# The r-RESPA integrator and its shadow Hamiltonian

The reversible reference system propagator algorithm (r-RESPA) splits the force into a fast and a slow part, and evaluates the slow part once for every $n$ evaluations of the fast part. We build the step, prove that it is symplectic and reversible, and derive its shadow Hamiltonian, the modified energy function whose motion the step follows. We then count the cost and apply the results to a model of liquid N₂.

## 1. Premises and notation

Collect all atomic positions in a vector $q$ and all momenta in a vector $p$. The mass matrix $M$ is constant, diagonal and positive. The Hamiltonian is

$$H=T+V_f(q)+V_s(q),\qquad T=\tfrac12\,p\cdot M^{-1}p. \tag{1}$$

In a liquid of flexible molecules we assign the bond energy to the fast potential $V_f$ and the intermolecular energy to the slow potential $V_s$. The premises are these:

1. The motion is classical, with no thermostat and no constraints.
2. Both potentials are smooth, with bounded derivatives, in a bounded region that contains the trajectories considered.
3. The outer step $D$ and the integer $n\ge1$ are fixed during a run. The inner step is $\delta=D/n$.
4. Arithmetic is free of rounding error.

A remainder $O(D^k)$ refers to the limit $D\to0$ at fixed masses and potentials. We write $v=M^{-1}p$ for the velocities, $\nabla V$ for the gradient with respect to $q$, and $V''$ for the symmetric matrix of second derivatives. The mass-weighted square of a vector $u$ is $|u|_M^2=u\cdot M^{-1}u$.

## 2. Building the step

Each term of (1), taken alone as a Hamiltonian, gives equations of motion that can be solved at once. Under a potential $V$ alone, $\dot q=0$ and $\dot p=-\nabla V$. The force stays constant because the positions do, and the solution after a time $h$ is a **kick**:

$$K_V^h:\ (q,p)\mapsto\big(q,\ p-h\nabla V(q)\big).$$

Under $T$ alone the momenta stay constant, and the solution is a **drift**:

$$U^h:\ (q,p)\mapsto\big(q+hM^{-1}p,\ p\big).$$

Write $K_f$ and $K_s$ for the kicks of $V_f$ and $V_s$. One velocity Verlet step for the fast system $T+V_f$ is

$$\Psi^\delta=K_f^{\delta/2}\circ U^\delta\circ K_f^{\delta/2},$$

where $\circ$ means that the map on the right is applied first. The r-RESPA step is the factorisation

$$\Phi^D=K_s^{D/2}\circ\big(\Psi^\delta\big)^n\circ K_s^{D/2}. \tag{2}$$

In words, one outer step has three stages:

1. Kick with the slow force for a time $D/2$.
2. Repeat $n$ times: kick with the fast force for $\delta/2$, drift for $\delta$, and kick with the new fast force for $\delta/2$.
3. Evaluate the slow force at the new positions and kick with it for $D/2$.

For $n=1$, adjacent fast and slow kicks act at the same positions and add. The step is then velocity Verlet for the total potential $V_f+V_s$.

## 3. The step is symplectic and reversible

A map of phase space is **symplectic** if its Jacobian matrix $J$ satisfies

$$J^{\mathsf T}\Sigma J=\Sigma,\qquad \Sigma=\begin{pmatrix}0&I\\-I&0\end{pmatrix},$$

with $I$ the identity matrix. For a kick, put $C=-hV''$. Multiplying out gives

$$J=\begin{pmatrix}I&0\\C&I\end{pmatrix},\qquad J^{\mathsf T}\Sigma J=\begin{pmatrix}C-C^{\mathsf T}&I\\-I&0\end{pmatrix}.$$

This equals $\Sigma$ because $V''$ is symmetric. For a drift, the block $C=hM^{-1}$ stands in the upper right corner of $J$. The product then has $C^{\mathsf T}-C$ in its lower right corner, which vanishes because $M$ is symmetric.

By the chain rule, the Jacobian of a composition is the product of the Jacobians. If $J_1$ and $J_2$ satisfy the condition, then

$$(J_2J_1)^{\mathsf T}\Sigma\,(J_2J_1)=J_1^{\mathsf T}\Sigma J_1=\Sigma.$$

Hence $\Phi^D$ is symplectic. Each factor has determinant 1, so the step also preserves phase-space volume.

For **reversibility**, let $\Pi(q,p)=(q,-p)$ flip the momenta. Substitution in the definitions gives $\Pi\circ K_V^h\circ\Pi=K_V^{-h}$ and $\Pi\circ U^h\circ\Pi=U^{-h}$. Inserting the identity $\Pi\circ\Pi$ between all factors of (2) therefore turns $\Pi\circ\Phi^D\circ\Pi$ into $\Phi^{-D}$.

The inverse of $\Phi^D$ consists of the same factors in reverse order, each with negative time. The sequence (2) reads the same in both directions, so this inverse is $\Phi^{-D}$ as well. Thus

$$\Pi\circ\Phi^D\circ\Pi=\big(\Phi^D\big)^{-1}. \tag{3}$$

Taking a step, flipping the momenta, taking another step and flipping again restores the initial state. Neither proof required a small step.

## 4. A symmetric product of two motions

### Motions as exponentials

Define the Poisson bracket and the Liouville operator of a Hamiltonian $A$ by

$$\{f,A\}=\nabla_qf\cdot\nabla_pA-\nabla_pf\cdot\nabla_qA,\qquad L_Af=\{f,A\}.$$

By Hamilton's equations, $L_Af$ is the rate of change of a function $f(q,p)$ under the motion generated by $A$. The Taylor series of $f$ after a time $h$ is therefore $e^{hL_A}f$, and successive motions correspond to products of such exponentials. Our products read the same in both directions, so their ordering needs no further convention. We use the series to finite order, with remainders bounded through premise 2.

The Jacobi identity of the Poisson bracket gives

$$[L_A,L_B]f=\{\{f,B\},A\}-\{\{f,A\},B\}=\{f,\{B,A\}\},$$

where $[X,Y]=XY-YX$. Thus $[L_A,L_B]=L_{\{B,A\}}$. Applying this rule twice yields

$$[L_A,[L_A,L_B]]=L_{\{\{B,A\},A\}}. \tag{4}$$

A double commutator of Liouville operators is again the Liouville operator of a Hamiltonian.

### The logarithm of the product

For two operators $X$ and $Y$, let $E(h)=e^{hX/2}e^{hY}e^{hX/2}$. Since $E(h)E(-h)=1$, the series of $\ln E(h)$ is odd in $h$. Its first term follows from expanding each exponential to first order, so

$$\ln E(h)=h(X+Y)+h^3Z+O(h^5).$$

To find $Z$, multiply the three exponential series and collect the coefficient of $h^3$:

$$\frac{X^3+Y^3}{6}+\frac{X^2Y+YX^2}{8}+\frac{XYX}{4}+\frac{XY^2+Y^2X}{4}.$$

The same coefficient in the exponential of $h(X+Y)+h^3Z$ is $Z+(X+Y)^3/6$. The cube contains each of the eight ordered products once. Subtracting it leaves

$$Z=\frac{Y^2X-2YXY+XY^2}{12}-\frac{X^2Y-2XYX+YX^2}{24}.$$

The numerators are $[Y,[Y,X]]$ and $[X,[X,Y]]$. Now set $X=L_A$ and $Y=L_B$, and use (4). A half step of $A$, a full step of $B$ and another half step of $A$ agree, up to $O(h^5)$, with the motion for a time $h$ under

$$A+B+h^2\left[\frac{\{\{A,B\},B\}}{12}-\frac{\{\{B,A\},A\}}{24}\right]. \tag{5}$$

## 5. The shadow Hamiltonian

We apply (5) twice, first to the inner loop and then to the outer step.

### Inner loop

Take $A=V_f$, $B=T$ and $h=\delta$. The first bracket is $\{V_f,T\}=v\cdot\nabla V_f$. Bracketing it with $T$ differentiates the positions along $v$. Bracketing its negative, $\{T,V_f\}$, with $V_f$ differentiates the momenta along $-\nabla V_f$. Hence

$$\{\{V_f,T\},T\}=v\cdot V_f''v,\qquad \{\{T,V_f\},V_f\}=|\nabla V_f|_M^2.$$

One inner step therefore follows the Hamiltonian

$$H_{\rm in}=T+V_f+\delta^2G_f,\qquad G_f=\frac{v\cdot V_f''v}{12}-\frac{|\nabla V_f|_M^2}{24}. \tag{6}$$

Repeating the step $n$ times multiplies its logarithm by $n$. The inner loop thus follows $H_{\rm in}$ for a time $n\delta=D$, with an error of order $n\delta^5=D\delta^4$. Because $\delta\le D$, this error is $O(D^5)$.

### Outer step

Take $A=V_s$, $B=H_{\rm in}$ and $h=D$. Inside the double brackets of (5), the term $\delta^2G_f$ contributes at order $D^2\delta^2$ to the Hamiltonian, and hence $O(D^5)$ to the step. In those brackets we may therefore use $B=T+V_f$.

Two functions of position have a zero bracket, so $\{V_s,B\}=v\cdot\nabla V_s$. The next bracket with $B$ is the time derivative of this quantity under the fast motion, in which $\dot q=v$ and $\dot v=-M^{-1}\nabla V_f$. The product rule gives

$$\{\{V_s,B\},B\}=v\cdot V_s''v-\nabla V_f\cdot M^{-1}\nabla V_s.$$

The other double bracket is

$$\{\{B,V_s\},V_s\}=\{-v\cdot\nabla V_s,\,V_s\}=|\nabla V_s|_M^2.$$

Inserting both in (5) gives the **shadow Hamiltonian** through second order:

$$\boxed{\tilde H=H+D^2G_s+\left(\frac Dn\right)^2G_f} \tag{7}$$

with $G_f$ from (6) and

$$G_s=\frac{v\cdot V_s''v-\nabla V_f\cdot M^{-1}\nabla V_s}{12}-\frac{|\nabla V_s|_M^2}{24}. \tag{8}$$

Under the premises of Section 1, one r-RESPA step agrees with the motion under $\tilde H$ for a time $D$, up to $O(D^5)$.

### Consequences

The motion under $\tilde H$ conserves $\tilde H$, so one step changes it by $O(D^5)$. A fixed time $t$ contains $t/D$ steps, over which the changes add up to $O(D^4)$. The physical energy then obeys

$$H(t)-H(0)=-\Big[D^2G_s+\delta^2G_f\Big]_0^t+O(D^4).$$

Raising $n$ at fixed $D$ reduces the term in $G_f$ as $1/n^2$ and leaves the term in $G_s$ unchanged. Since $G_s$ contains the fast force $\nabla V_f$, the error of the outer step depends on the bonds as well as on the intermolecular forces.

For $n=1$ the mixed term in (8) completes a square. With $V=V_f+V_s$ we obtain $G_s+G_f=v\cdot V''v/12-|\nabla V|_M^2/24$. This is (6) for the total potential, as Section 2 requires.

## 6. Cost

Let $c_f$ be the cost of one fast force evaluation and $c_s$ that of one slow force evaluation. Assume that both are positive constants and that the updates of $q$ and $p$ cost nothing.

A kick leaves the positions unchanged, so the force that closes one step can be reused to open the next. An outer step then costs $nc_f+c_s$. Velocity Verlet with the step $\delta$ needs $n$ evaluations of both forces to cover the same time. The speed-up at equal inner step is the ratio

$$S=\frac{n(c_f+c_s)}{nc_f+c_s}. \tag{9}$$

For $n>1$ the denominator exceeds both $c_f+c_s$ and $nc_f$. It follows that $S<n$ and $S<1+c_s/c_f$.

## 7. A harmonic mode in closed form

Take one mass-weighted coordinate, so that $M=1$, with $V_f=\omega^2q^2/2$ and $V_s=\Omega^2q^2/2$. The angular frequency of the true motion is $\omega_0$, where $\omega_0^2=\omega^2+\Omega^2$. Equation (7) becomes $\tilde H=(\alpha p^2+\beta q^2)/2$, with

$$\alpha=1+\frac{D^2\Omega^2+\delta^2\omega^2}{6},\qquad \beta=\omega_0^2-\frac{D^2\Omega^2(2\omega^2+\Omega^2)+\delta^2\omega^4}{12}. \tag{10}$$

### The step as a matrix

Assume $\omega\delta<2$, and define

$$\theta=2\arcsin\frac{\omega\delta}{2},\qquad w=\omega\sqrt{1-\frac{\omega^2\delta^2}{4}}.$$

Then $\cos\theta=1-\omega^2\delta^2/2$ and $\sin\theta=w\delta$. Multiplying the kick, drift and kick matrices, which act on the column $(q,p)$, gives

$$\Psi^\delta=\begin{pmatrix}\cos\theta&w^{-1}\sin\theta\\-w\sin\theta&\cos\theta\end{pmatrix}.$$

This is a rotation in the variables $(q,p/w)$, so $n$ inner steps replace $\theta$ by $\Theta=n\theta$. Each slow half kick subtracts $bq$ from $p$, where $b=D\Omega^2/2$. The full step is

$$\Phi^D=\begin{pmatrix}a&r\\-s&a\end{pmatrix},\qquad a=\cos\Theta-\frac bw\sin\Theta,$$

with $r=w^{-1}\sin\Theta$ and $s=w\sin\Theta+2b\cos\Theta-b^2w^{-1}\sin\Theta$. Its determinant is $a^2+rs=1$, and its eigenvalues are $a\pm\sqrt{a^2-1}$.

### Stability

For $|a|<1$ the eigenvalues are distinct and lie on the unit circle, so the motion is bounded. In the range $0<\Theta<\pi$ we have $a<1$, and

$$a+1=2\cos\frac\Theta2\left(\cos\frac\Theta2-\frac bw\sin\frac\Theta2\right).$$

This is negative when $\tan(\Theta/2)>w/b$. The step is therefore unstable in the resonance band

$$\pi-2\arctan\frac bw<\Theta<\pi, \tag{11}$$

and stable for positive $\Theta$ below it. The upper edge is where one outer step spans half a period of the inner-loop oscillation. Inside the band the growing solution gains a factor $e$ in the time $\tau=D/\operatorname{arcosh}|a|$. A symplectic and reversible step can thus be unstable.

### Energy error

Substituting $q'=aq+rp$ and $p'=-sq+ap$ shows that $rp'^2+sq'^2=(a^2+rs)(rp^2+sq^2)$. Below the band, the computed points therefore stay on an ellipse $p^2+W^2q^2=\text{const}$, where

$$W^2=\frac sr=w^2+2bw\cot\Theta-b^2. \tag{12}$$

Start the mode from rest at a nonzero displacement. On the ellipse, both $H$ and $\tilde H$ are linear in $q^2$, so each takes its extreme values at the starting point and at $q=0$. Their largest relative changes along the ellipse are

$$\varepsilon=\left|1-\frac{W^2}{\omega_0^2}\right|,\qquad \tilde\varepsilon=\left|1-\frac{\alpha W^2}{\beta}\right|. \tag{13}$$

Conservation of $\tilde H$ predicts $W^2=\beta/\alpha+O(D^4)$. Expanding this ratio with (10) gives the second-order prediction for $\varepsilon$:

$$\varepsilon_2=\frac{D^2\Omega^2(4\omega^2+3\Omega^2)+\delta^2\omega^2(3\omega^2+2\Omega^2)}{12\,\omega_0^2}. \tag{14}$$

The closed form provides an independent check. With $\cot\Theta=1/\Theta-\Theta/3+\dots$ and $\Theta=\omega D(1+\omega^2\delta^2/24+\dots)$,

$$2bw\cot\Theta=\Omega^2\left(1-\frac{\omega^2\delta^2}{6}-\frac{\omega^2D^2}{3}\right)+O(D^4).$$

Adding $w^2-b^2$ and inserting the sum in (13) reproduces (14).

## 8. Numerical illustration: flexible N₂ in a liquid cage

We model one molecule of liquid N₂ moving along its axis in a fixed cage of neighbours. Its atoms have mass $m$ = 14 amu and displacements $x_1$ and $x_2$ from equilibrium. The bond is a spring of assumed stiffness $k$ = 2000 N/m. The intermolecular forces tie each atom to its site with an assumed stiffness $\kappa$ = 2 N/m:

$$V_f=\tfrac12k(x_2-x_1)^2,\qquad V_s=\tfrac12\kappa(x_1^2+x_2^2).$$

For the force evaluations in the whole liquid we assume a cost ratio $c_s/c_f$ = 100. All results below belong to this model.

The mass-weighted coordinates $q=\sqrt{m/2}\,(x_2-x_1)$ and $Q=\sqrt{m/2}\,(x_1+x_2)$ separate both the energy and the step. The translation $Q$ feels no fast force and oscillates at $\Omega=\sqrt{\kappa/m}$. The stretch $q$ is the mode of Section 7, with this $\Omega$ and with $\omega=\sqrt{2k/m}$. The periods are $2\pi/\omega$ = 15.1 fs and $2\pi/\Omega$ = 677 fs.

Fix the inner step at $\delta$ = 0.1 fs. Equations (9), (13) and (14) give the following values for the stretch, all at outer steps below the band (11).

| $n$ | $D$ (fs) | Speed-up $S$ | Change of $H$, $\varepsilon$ | Prediction $\varepsilon_2$ | Change of $\tilde H$, $\tilde\varepsilon$ |
|---|---|---|---|---|---|
| 1 | 0.10 | 1 | 4.30 × 10⁻⁴ | 4.30 × 10⁻⁴ | 1.23 × 10⁻⁷ |
| 10 | 1.0 | 9.18 | 4.59 × 10⁻⁴ | 4.59 × 10⁻⁴ | 4.68 × 10⁻⁷ |
| 20 | 2.0 | 16.8 | 5.50 × 10⁻⁴ | 5.45 × 10⁻⁴ | 5.80 × 10⁻⁶ |
| 40 | 4.0 | 28.9 | 0.00100 | 8.89 × 10⁻⁴ | 1.15 × 10⁻⁴ |

In every row the shadow Hamiltonian varies less than the energy. The gap between $\varepsilon$ and $\varepsilon_2$ widens from row to row as the expansion variable $\omega D$ grows, reaching 1.66 in the last row.

How far can $n$ be raised at the fixed inner step $\delta$ = 0.1 fs before the energy error grows? The plot of (13) and (14) for the stretch, with $n$ treated as continuous, shows that $\varepsilon$ stays close to its velocity Verlet value of 4.30 × 10⁻⁴ up to about $n$ = 20, while $\tilde\varepsilon$ lies far below it. As $\Theta$ approaches the resonance band (11) near $n$ = 76, $\varepsilon$ climbs steeply above $\varepsilon_2$, and the second-order shadow Hamiltonian is conserved hardly better than the energy.

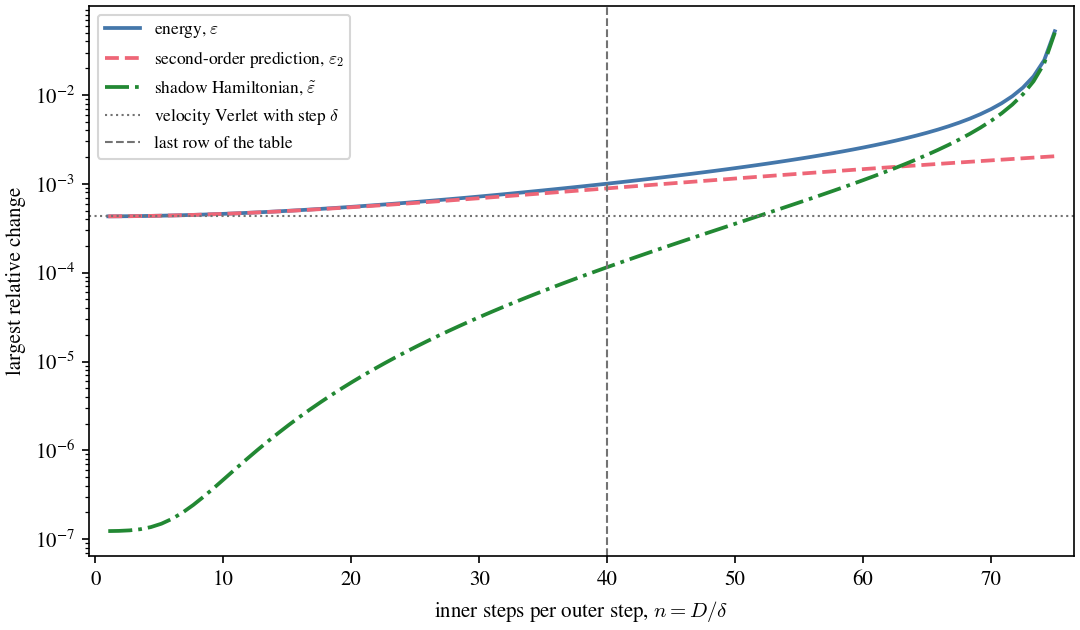

With $n$ = 40, the run is 28.9 times as fast as velocity Verlet at the step $\delta$, and its energy error $\varepsilon$ is 2.33 times as large. For velocity Verlet applied to the total force with the long step $D$ = 4.0 fs, the matrix of Section 7 gives $W^2=\omega_0^2(1-\omega_0^2D^2/4)$. Its energy error is then $\varepsilon=\omega_0^2D^2/4$ = 0.689, against 0.00100 for r-RESPA with the same number of slow force evaluations.

If $D$ is raised further with $n$ held at 40, the stretch meets the resonance band (11) between 7.5680 fs and 7.5718 fs. At the midpoint of this interval the growth time is $\tau$ = 9.64 ps. The first instability of the outer step in this model thus lies close to half the bond period, 7.57 fs, although the cage period is 44.7 times the bond period.